\section{Evaporation from uniformly doped silicon through a thin static oxide}

\subsection{Premises and conventions}

A silicon crystal fills $x>0$. An oxide of thickness $x_o$ fills $-x_o<x<0$, and its outer surface at $x=-x_o$ faces the ambient. The dopant concentration is $C(x,t)$ in silicon and $C_o(x,t)$ in the oxide, both counted per unit volume. The flux $J$ is positive when dopant moves out of the silicon, towards negative $x$, so that in silicon $J=D\,\partial C/\partial x$. The derivation uses these premises.

\begin{enumerate}
\item The oxide is static: $x_o$ is constant and the interface stays at $x=0$.
\item The diffusivities $D$ in silicon and $D_o$ in the oxide are constants, and transport is by diffusion alone.
\item The two sides of the interface are in segregation equilibrium at all $t>0$. The segregation coefficient is defined as silicon over oxide,
\begin{equation}
m=\frac{C(0,t)}{C_o(0,t)} .
\label{eq:m}
\end{equation}
\item The outer surface is free of dopant, $C_o(-x_o,t)=0$.
\item The silicon is semi-infinite and starts with the uniform concentration $C_b$.
\item The oxide is quasi-steady: the storage term $\partial C_o/\partial t$ is dropped from its diffusion equation.
\end{enumerate}

The quantity sought is the lost dose $Q(t)$, the number of dopant atoms per unit area that have left the silicon by time $t$. Premise 6 is lifted further below, so that its effect on $Q$ can be computed.

\subsection{The oxide as a transfer velocity}

Under premise 6 the oxide obeys $D_o\,\partial^2C_o/\partial x^2=0$, so its profile is linear. It vanishes at $x=-x_o$ and equals $C_s/m$ at $x=0$, where $C_s(t)=C(0,t)$ is the concentration on the silicon side:
\begin{equation}
C_o(x,t)=\frac{C_s(t)}{m}\left(1+\frac{x}{x_o}\right).
\end{equation}
The outward flux $D_o\,\partial C_o/\partial x$ is the same at every depth in the oxide,
\begin{equation}
J=h\,C_s,\qquad h=\frac{D_o}{m\,x_o}.
\label{eq:h}
\end{equation}
The constant $h$ has the dimension of a velocity. Because no dopant accumulates at the interface, the flux arriving from the silicon equals this flux. The problem for the silicon is therefore
\begin{equation}
\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2},\qquad
D\frac{\partial C}{\partial x}\bigg|_{x=0}=h\,C(0,t),\qquad
C(x,0)=C_b .
\label{eq:problem}
\end{equation}

This problem has at most one solution whose deviation from $C_b$ decays, with its gradient, fast enough in depth to be square-integrable. The difference $g$ of two such solutions starts from zero and obeys the same diffusion equation and boundary condition. Multiplication by $g$ and integration by parts give
\begin{equation}
\frac{d}{dt}\int_0^\infty\frac{g^2}{2}\,dx
=-h\,g(0,t)^2-D\int_0^\infty\left(\frac{\partial g}{\partial x}\right)^2dx\le 0 ,
\end{equation}
so $g$ remains zero. It suffices to construct one solution.

\subsection{Concentration in the silicon}

The combination $v=C-(D/h)\,\partial C/\partial x$ turns the mixed boundary condition into $v(0,t)=0$. Since the equation is linear with constant coefficients, $v$ also obeys the diffusion equation, and for $x>0$ it starts from $C_b$. These conditions are met by
\begin{equation}
v(x,t)=C_b\,\mathrm{erf}\!\left(\frac{x}{2\sqrt{Dt}}\right),
\label{eq:v}
\end{equation}
for which $\partial v/\partial t$ and $D\,\partial^2v/\partial x^2$ both equal $-(x/2t)\,\partial v/\partial x$. The concentration is recovered from $v$ by
\begin{equation}
C(x,t)=\frac{h}{D}\int_0^\infty e^{-h\xi/D}\,v(x+\xi,t)\,d\xi .
\label{eq:inverse}
\end{equation}

Three checks show that \eqref{eq:inverse} solves \eqref{eq:problem}. First, each shifted function $v(x+\xi,t)$ obeys the diffusion equation, hence so does their weighted integral. Second, replacing $\partial v/\partial x$ by $\partial v/\partial\xi$ under the integral and integrating by parts gives
\begin{equation}
\frac{\partial C}{\partial x}=\frac{h}{D}\,(C-v),
\end{equation}
which at $x=0$, where $v=0$, is the required boundary condition. Third, as $t\to0$ the function $v$ tends to $C_b$, and the weight $(h/D)e^{-h\xi/D}$ integrates to one, so $C\to C_b$.

To evaluate the integral, integrate \eqref{eq:inverse} by parts the other way, so that the derivative falls on $v$:
\begin{equation}
C(x,t)=v(x,t)+\frac{C_b}{\sqrt{\pi Dt}}\int_0^\infty
\exp\!\left[-\frac{h\xi}{D}-\frac{(x+\xi)^2}{4Dt}\right]d\xi .
\end{equation}
Define the dimensionless time
\begin{equation}
w=\frac{h^2t}{D}.
\label{eq:w}
\end{equation}
Completing the square gives
\begin{equation}
\frac{h\xi}{D}+\frac{(x+\xi)^2}{4Dt}
=\left(\frac{x+\xi}{2\sqrt{Dt}}+\sqrt w\right)^2-\frac{hx}{D}-w .
\end{equation}
With the bracket on the right as the new variable, $d\xi$ becomes $2\sqrt{Dt}$ times its differential, and the integral is a complementary error function:
\begin{equation}
\frac{C(x,t)}{C_b}=\mathrm{erf}\!\left(\frac{x}{2\sqrt{Dt}}\right)
+\exp\!\left(\frac{hx}{D}+w\right)
\mathrm{erfc}\!\left(\frac{x}{2\sqrt{Dt}}+\sqrt w\right).
\label{eq:profile}
\end{equation}
At the interface this reduces to
\begin{equation}
C_s(t)=C_b\,e^{w}\,\mathrm{erfc}\sqrt w .
\label{eq:surface}
\end{equation}

\subsection{The lost dose}

The lost dose is the time integral of the flux $hC_s$. With $u=h^2t'/D$ as the variable of integration, $dt'=(D/h^2)\,du$, and
\begin{equation}
Q=\int_0^t h\,C_s(t')\,dt'
=C_b\frac{D}{h}\int_0^w e^{u}\,\mathrm{erfc}\sqrt u\;du .
\label{eq:Qint}
\end{equation}
The derivative of $\mathrm{erfc}\sqrt u$ is $-e^{-u}/\sqrt{\pi u}$. Integration by parts therefore leaves an elementary integral,
\begin{equation}
\int_0^w e^{u}\,\mathrm{erfc}\sqrt u\;du
=\Big[e^{u}\,\mathrm{erfc}\sqrt u\Big]_0^w+\int_0^w\frac{du}{\sqrt{\pi u}} ,
\end{equation}
and the result is
\begin{equation}
\boxed{\;Q=C_b\frac{D}{h}\left[e^{w}\,\mathrm{erfc}\sqrt w-1+2\sqrt{\frac{w}{\pi}}\right],
\qquad w=\frac{h^2t}{D},\quad h=\frac{D_o}{m\,x_o}.\;}
\label{eq:Q}
\end{equation}
Integrating the diffusion equation over depth shows that $\int_0^\infty(C_b-C)\,dx$ grows at the rate $D\,\partial C/\partial x|_{x=0}=J$. The dose missing from the profile \eqref{eq:profile} is thus the same $Q$.

\subsection{Short and long times}

For small $w$ the power series of the exponential and the error function give
\begin{equation}
e^{w}\,\mathrm{erfc}\sqrt w=1-2\sqrt{\frac w\pi}+w-\frac{4w^{3/2}}{3\sqrt\pi}+\dots,
\end{equation}
and hence
\begin{equation}
Q=h\,C_b\,t\left[1-\frac{4}{3}\sqrt{\frac{w}{\pi}}+\dots\right].
\label{eq:short}
\end{equation}
The leading term is the loss at the initial interface concentration. It is proportional to $D_o/(m x_o)$ and does not contain $D$.

For long times, shifting the variable in the definition of erfc gives
\begin{equation}
e^{w}\,\mathrm{erfc}\sqrt w=\frac{2}{\sqrt\pi}\int_0^\infty e^{-y^2-2y\sqrt w}\,dy .
\label{eq:rep}
\end{equation}
The integrand is positive, and omitting the factor $e^{-y^2}$ increases it for $y>0$. This yields $0<e^{w}\,\mathrm{erfc}\sqrt w<1/\sqrt{\pi w}$, so the term vanishes as $w\to\infty$ and
\begin{equation}
Q\to 2C_b\sqrt{\frac{Dt}{\pi}}-C_b\frac{D}{h}.
\label{eq:long}
\end{equation}
The first term is the loss to a perfect sink, $C_s=0$. The oxide reduces it by a dose that tends to the constant $C_bD/h$. Equation \eqref{eq:rep} also shows that $e^w\,\mathrm{erfc}\sqrt w<1$ for $w>0$, so \eqref{eq:Q} stays below the perfect-sink dose at every positive time. The time $D/h^2$, at which $w=1$, sets the scale between the two regimes.

How does the lost dose pass from control by the oxide to control by diffusion in the silicon? The plot shows $Q$ in units of $C_bD/h$ against $w$, a scaling that leaves no other parameter to fix, together with the short-time limit $hC_bt$ and the perfect-sink dose. The full result leaves the first line and approaches the second gradually: at $w=1$ it is 0.556 of the short-time limit and 0.493 of the perfect-sink dose.

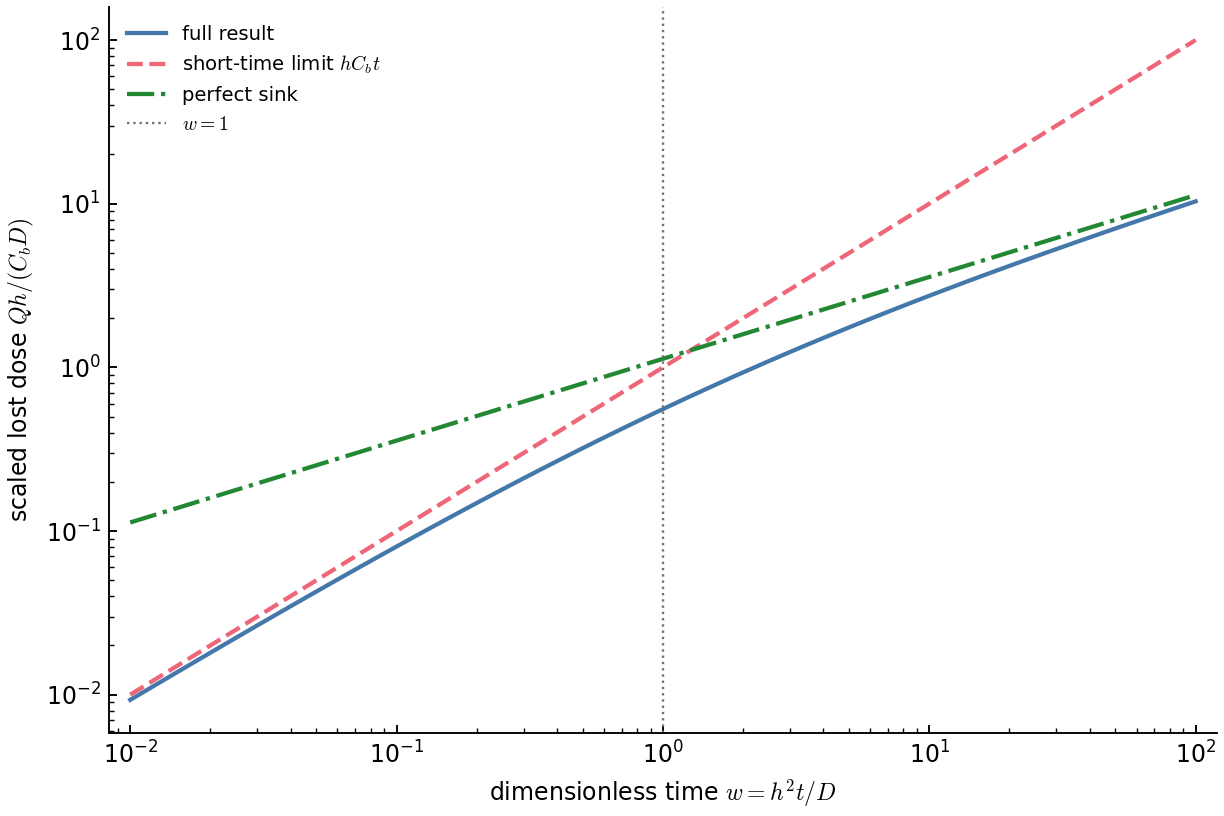

\subsection{Restoring storage in the oxide}

Now drop premise 6 and let the oxide start free of dopant, while all other premises stand. The dose $Q_{\rm in}$ that enters the oxide from the silicon then differs from the dose $Q_{\rm out}$ that leaves the outer surface. Both follow from a Laplace transform in time, marked by a bar, with $s>0$.

In silicon the transformed concentration is $C_b/s$ plus a multiple of $e^{-x\sqrt{s/D}}$, which gives
\begin{equation}
\bar J_{\rm in}=\sqrt{sD}\left(\frac{C_b}{s}-\bar C_s\right).
\label{eq:siliconside}
\end{equation}
In the oxide, $s\bar C_o=D_o\,\partial^2\bar C_o/\partial x^2$. With $q=x_o\sqrt{s/D_o}$ the solution that meets both boundary values is
\begin{equation}
\bar C_o=\frac{\bar C_s}{m}\,\frac{\sinh[q(1+x/x_o)]}{\sinh q},
\end{equation}
and its fluxes at the inner and outer faces are
\begin{equation}
\bar J_{\rm in}=h\,q\coth q\;\bar C_s,\qquad
\bar J_{\rm out}=\frac{h\,q}{\sinh q}\;\bar C_s .
\label{eq:oxideside}
\end{equation}
As $q\to0$, both factors $q\coth q$ and $q/\sinh q$ tend to one, which restores $\bar J=h\bar C_s$ of \eqref{eq:h}.

Let $r=\sqrt{D_o/D}/m$, so that $hq=r\sqrt{sD}$. Eliminating $\bar C_s$ and dividing by $s$ to pass from flux to dose gives
\begin{equation}
\bar Q_{\rm in}=\frac{C_b\sqrt D}{s^{3/2}}\,\frac{r\cosh q}{\sinh q+r\cosh q},\qquad
\bar Q_{\rm out}=\frac{C_b\sqrt D}{s^{3/2}}\,\frac{r}{\sinh q+r\cosh q}.
\label{eq:transforms}
\end{equation}
With $\kappa=(1-r)/(1+r)$ the denominator is
\begin{equation}
\sinh q+r\cosh q=\tfrac12(1+r)\,e^{q}\left(1-\kappa e^{-2q}\right).
\end{equation}
Since $r>0$ implies $|\kappa|<1$, its inverse is a convergent geometric series in $\kappa e^{-2q}$. Each term is inverted with the pair
\begin{equation}
\frac{e^{-a\sqrt s}}{s^{3/2}}\;\longleftrightarrow\;
2\sqrt t\;\mathrm{ierfc}\!\left(\frac{a}{2\sqrt t}\right),\qquad
\mathrm{ierfc}\,z=\frac{e^{-z^2}}{\sqrt\pi}-z\,\mathrm{erfc}\,z .
\label{eq:pair}
\end{equation}
This pair follows from the standard transform $e^{-a\sqrt s}/\sqrt s$ of $e^{-a^2/4t}/\sqrt{\pi t}$: the right side of \eqref{eq:pair} vanishes at $t=0$ for $a\geq 0$, and its time derivative is that function. With $\theta=D_ot/x_o^2$ the doses are
\begin{align}
Q_{\rm in}&=\frac{2r}{1+r}\,C_b\sqrt{Dt}\left[\frac1{\sqrt\pi}
+(1+\kappa)\sum_{n=1}^{\infty}\kappa^{\,n-1}\,\mathrm{ierfc}\frac{n}{\sqrt\theta}\right],
\label{eq:Qin}\\
Q_{\rm out}&=\frac{4r}{1+r}\,C_b\sqrt{Dt}\;
\sum_{n=0}^{\infty}\kappa^{\,n}\,\mathrm{ierfc}\frac{2n+1}{2\sqrt\theta}.
\label{eq:Qout}
\end{align}
Their difference is the dose held in the oxide at time $t$.

\subsection{Numerical illustration: a model of gallium loss}

Consider a model of gallium-doped silicon at 1100 $^\circ$C under a static oxide of thickness $x_o=$ 100 nm, held for $t=$ 3600 s. The transport parameters at this temperature are assumed: $D=$ 1.0 × 10⁻¹³ cm$^2$/s in silicon, $D_o=$ 1.0 × 10⁻¹² cm$^2$/s in the oxide, and $m=$ 20. The initial concentration is also assumed, $C_b=$ 1.0 × 10¹⁷ cm$^{-3}$. The results below belong to this model.

Equation \eqref{eq:h} gives the transfer velocity $h=$ 5.00 × 10⁻⁹ cm/s. The length $D/h$ is 200 nm and the time $D/h^2$ is 4000 s, so that $w=$ 0.900. By \eqref{eq:surface} the concentration on the silicon side of the interface has fallen to 0.442 of its initial value. The bracket in \eqref{eq:Q} equals 0.512, and the lost dose is
\begin{equation}
Q=C_b\frac Dh\left[e^{w}\,\mathrm{erfc}\sqrt w-1+2\sqrt{\frac w\pi}\right],
\end{equation}
with the value 1.02 × 10¹² cm$^{-2}$. A perfect sink at the silicon surface would have removed 2.14 × 10¹² cm$^{-2}$ in the same time, so the oxide lets through a fraction 0.479 of that dose.

The series \eqref{eq:Qin} and \eqref{eq:Qout}, with $r=$ 0.158, $\kappa=$ 0.727 and $\theta=$ 36, test the quasi-steady premise for the same parameters. They give $Q_{\rm in}=$ 1.028 × 10¹² cm$^{-2}$ and $Q_{\rm out}=$ 1.017 × 10¹² cm$^{-2}$, compared with $Q=$ 1.025 × 10¹² cm$^{-2}$. The quasi-steady dose lies between them: $Q_{\rm in}$ is higher by 0.27 percent and $Q_{\rm out}$ is lower by 0.81 percent. The oxide holds the difference, 1.11 × 10¹⁰ cm$^{-2}$.